# Grain boundaries and the lever rule in an Al-Cu-Mg wiring film

The multicomponent lever rule gives the amounts of $n$ coexisting phases in an $n$-component alloy as ratios of determinants. It assumes that every atom is counted at the composition of one of the phases. Grain boundaries break this assumption when they hold more solute than the grains they separate. This tutorial locates the assumption, derives the first correction, and evaluates it for a model aluminium wiring film that contains Al, Al$_2$Cu and Al$_2$CuMg.

## 1. The rule and its assumption

Let $x_i^p$ be the atomic fraction of component $i$ in phase $p$, and $x_i^0$ that of the whole alloy. Let $f_p$ be the fraction of all atoms that belongs to phase $p$; it is neither a volume fraction nor a mass fraction. If all atoms are counted at the phase compositions, conservation of each component requires

$$\sum_p f_p\,x_i^p = x_i^0 .$$

Collect the phase compositions as the columns of a matrix $X$, and write $X_{p\leftarrow v}$ for $X$ with column $p$ replaced by the vector $v$. The determinant is linear in each column and vanishes when two columns are equal. Inserting $x^0=\sum_q f_q x^q$ into column $p$ therefore leaves one term, $f_p\det X$, so that

$$f_p=\frac{\det X_{p\leftarrow x^0}}{\det X},\qquad \det X\neq 0 .$$

Each column of $X$ sums to one, and so does $x^0$. Adding up the balances over $i$ then gives $\sum_p f_p=1$.

In a ternary, $\det X$ is twice the signed area of the tie triangle drawn in the plane of two atomic fractions. Replacing a corner by the alloy point gives twice the signed area of a sub-triangle, so $f_p$ is a ratio of areas. For $n$ components the same ratio holds for simplex volumes. A negative $f_p$ puts the alloy on the far side of the face opposite corner $p$, outside the tie simplex.

The assumption enters in the first equation, before any determinant appears: the balance has no term for atoms stored at interfaces.

## 2. The balance with grain boundaries

Call the aluminium-rich phase $\alpha$, and let it be divided into grains with total boundary area $A$. Let $\Gamma_i$ be the excess number of atoms of component $i$ per boundary area. The excess is measured against a piece of grain interior with the same total number of atoms, so

$$\sum_i\Gamma_i=0 .$$

With this convention the boundary atoms are included in the atom count $N^\alpha$ of phase $\alpha$, and a positive solute excess is matched by a deficit of aluminium. The other interfaces and the film surfaces are given zero excess in this model.

Let $f'_p$ be the phase fractions with the boundaries included. Dividing the atom balance by the total number of atoms gives

$$\sum_p f'_p\,x_i^p+f'_\alpha u_i=x_i^0,\qquad u_i=\frac{A}{N^\alpha}\Gamma_i .$$

The term $f'_\alpha u_i$ has the same form as the contribution of the $\alpha$ corner. The boundaries thus act as a shift of that corner from $x^\alpha$ to $x^\alpha+u$. The determinant rule still holds if the shifted column is used.

The shift is the same for all alloys that share the same boundary area per $\alpha$ atom and the same kind of boundary. With $n$ components and $n$ phases at fixed temperature and pressure, the Gibbs phase rule leaves no free intensive variable. The chemical potentials are then fixed, and with them the corner compositions and $\Gamma_i$. This uses bulk phases at one common pressure, without curvature or stress effects.

## 3. The first correction

Split the shift into the original phase compositions by solving $Xy=u$. Cramer's rule gives

$$y_p=\frac{\det X_{p\leftarrow u}}{\det X}.$$

Multiplying the new balance by $X^{-1}$ gives $f'_p=f_p-y_pf'_\alpha$. Its $\alpha$ component is $f'_\alpha(1+y_\alpha)=f_\alpha$, and hence

$$f'_p=f_p-\frac{y_p f_\alpha}{1+y_\alpha}.$$

For $|y_\alpha|<1$ the denominator can be expanded in powers of $y_\alpha$. The first correction is

$$\boxed{\;\delta f_p=-f_\alpha\,\frac{\det X_{p\leftarrow u}}{\det X}\;}$$

The components of $u$ sum to zero, so those of $y$ do too, and the corrections move atoms between phases without changing the total.

## 4. The Al-Cu-Mg triangle

Write $\theta$ for Al$_2$Cu and $S$ for Al$_2$CuMg, and treat both as stoichiometric. Let the interior of the $\alpha$ grains contain atomic fractions $a$ of Cu and $b$ of Mg.

| Component | $\alpha$ | $\theta$ | $S$ |
|---|---:|---:|---:|
| Al | $1-a-b$ | $2/3$ | $1/2$ |
| Cu | $a$ | $1/3$ | $1/4$ |
| Mg | $b$ | $0$ | $1/4$ |

The determinant of this table is $(1-3a-b)/12$. Both compounds have twice as many Al atoms as Cu atoms, so the combination $x_{\rm Al}-2x_{\rm Cu}=1-3x_{\rm Cu}-x_{\rm Mg}$ vanishes for them. Applying it to the uncorrected balance isolates $f_\alpha$, and the Mg and Cu balances then give the other two fractions:

$$f_\alpha=\frac{1-3x^0_{\rm Cu}-x^0_{\rm Mg}}{1-3a-b},$$

$$f_S=4\left(x^0_{\rm Mg}-f_\alpha b\right),\qquad f_\theta=3\left[x^0_{\rm Cu}-x^0_{\rm Mg}-f_\alpha(a-b)\right].$$

The same steps applied to $u$, whose Al component is $-u_{\rm Cu}-u_{\rm Mg}$, give

$$y_\alpha=-\frac{3u_{\rm Cu}+u_{\rm Mg}}{1-3a-b},$$

$$y_S=4\left(u_{\rm Mg}-y_\alpha b\right),\qquad y_\theta=3\left[u_{\rm Cu}-u_{\rm Mg}-y_\alpha(a-b)\right].$$

## 5. How large the correction is

Take a film with 0.5 atomic percent Cu and 0.3 atomic percent Mg. The grain interiors have assumed contents of 0.1 atomic percent Cu and 0.05 atomic percent Mg.

The $\alpha$ grains are modelled as columns through the film with a square cross-section of edge $d$. Each column of height $h$ has side area $4dh$, shared with its neighbours, and volume $d^2h$. The boundary area per volume is therefore $2/d$. With $v$ the mean volume per atom in the $\alpha$ region,

$$u_i=\frac{2v\,\Gamma_i}{d}.$$

The edge is $d=$ 200 nm. The assumed volume per atom is 0.017 nm³, and the assumed boundary excesses are 4 Cu atoms and 1 Mg atom per nm². They shift the $\alpha$ corner by 0.0680 atomic percent Cu and 0.0170 atomic percent Mg.

The fractions below are in percent of all atoms. The last column uses the closed form of Section 3.

| Phase | Without boundaries | First correction | With boundaries |
|---|---:|---:|---:|
| Al ($\alpha$) | 98.545 | 0.219 | 98.764 |
| Al$_2$Cu ($\theta$) | 0.452 | -0.151 | 0.301 |
| Al$_2$CuMg ($S$) | 1.003 | -0.067 | 0.935 |

Relative to each phase's own amount, the first correction raises $\alpha$ by 0.22 percent. It lowers Al$_2$CuMg by 6.7 percent and Al$_2$Cu by 33 percent. The same boundaries that barely change the amount of the majority phase in this model thus remove a large share of the Al$_2$Cu.

The triangle shows why. The fraction $f_\theta$ measures how far the alloy point lies from the edge between $\alpha$ and $S$, as a part of the distance from $\theta$ to that edge. The alloy lies close to this edge. Boundary storage moves the $\alpha$ corner and turns the edge about the fixed corner $S$, towards the alloy point.

## 6. Grain size as a design variable

Since $u_i$ varies as $1/d$, write $y_p=\ell_p/d$, where the lengths $\ell_p$ do not depend on $d$. The closed form then gives the relative loss of Al$_2$Cu:

$$\frac{f_\theta-f'_\theta}{f_\theta}=\frac{d_1}{d+\ell_\alpha},\qquad d_1=\frac{f_\alpha}{f_\theta}\,\ell_\theta .$$

The first correction alone gives $d_1/d$. For the model film, $d_1=$ 66.8 nm and $\ell_\alpha=$ −0.444 nm.

The loss is complete when $d$ falls to

$$d^*=d_1-\ell_\alpha ,$$

which is 67.3 nm. At this grain size the alloy point lies on the edge between the shifted $\alpha$ corner and $S$, and the fraction of Al$_2$CuMg is still positive. For $-\ell_\alpha<d<d^*$ the corrected $f'_\theta$ is negative. The three phases then cannot coexist in the model film, although the rule without boundaries still places the alloy inside the triangle.

The ratio $f'_p/f_p$ of each phase fraction with boundaries to that without them is plotted against the grain edge $d$, for 0.5 atomic percent Cu and 0.3 atomic percent Mg, with the grain-interior contents, atomic volume and boundary excesses of Section 5 held fixed. As the grains become finer, the Al ratio stays close to 100 percent and the Al$_2$CuMg ratio falls moderately, while the Al$_2$Cu ratio drops steeply and reaches zero at $d^*$. To the left of $d^*$ the curves only continue the formula, since the three phases cannot coexist there.

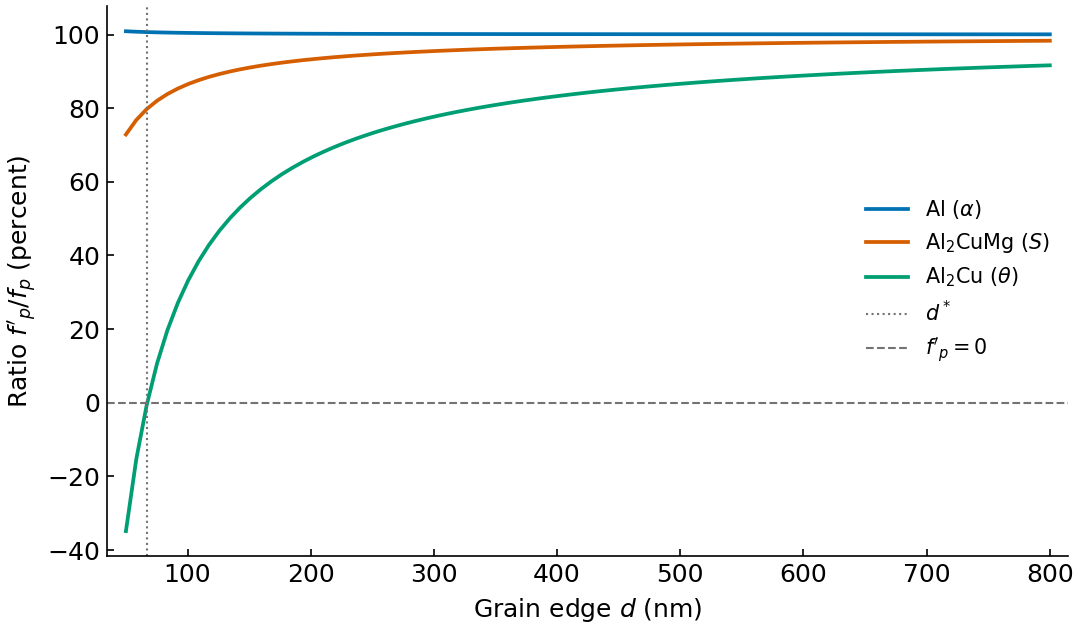

The same formula sets a grain size for a chosen tolerance. To limit the loss of Al$_2$Cu to one tenth of its uncorrected amount, $d$ must be at least $10\,d_1-\ell_\alpha$, or 669 nm here.

## 7. Restoring the phase fractions by composition

If the grain size is fixed, the alloy composition can be changed instead. Requiring $f'_p=f_p$ in the balance with boundaries gives the new overall composition

$$x_i^{\rm new}=x_i^0+f_\alpha u_i .$$

For $d=$ 200 nm, this means an additional 0.0670 atomic percent Cu and 0.0168 atomic percent Mg, both in place of Al. These atoms fill the boundary excess, and the three phase fractions return to their values without boundaries.

## 8. Procedure

1. Form $X$ from the grain-interior compositions and compute $f_p$ from the determinant ratios.
2. Obtain the boundary area per $\alpha$ atom and multiply it by $\Gamma_i$, with $\sum_i\Gamma_i=0$, to find $u_i$.
3. Compute $\delta f_p=-f_\alpha\det X_{p\leftarrow u}/\det X$ and compare it with $f_p$ for each phase separately.
4. If $|\delta f_p|$ is comparable to $f_p$, add $u$ to the $\alpha$ column and evaluate the determinant ratios again. A negative result excludes coexistence of all the listed phases under the stated premises.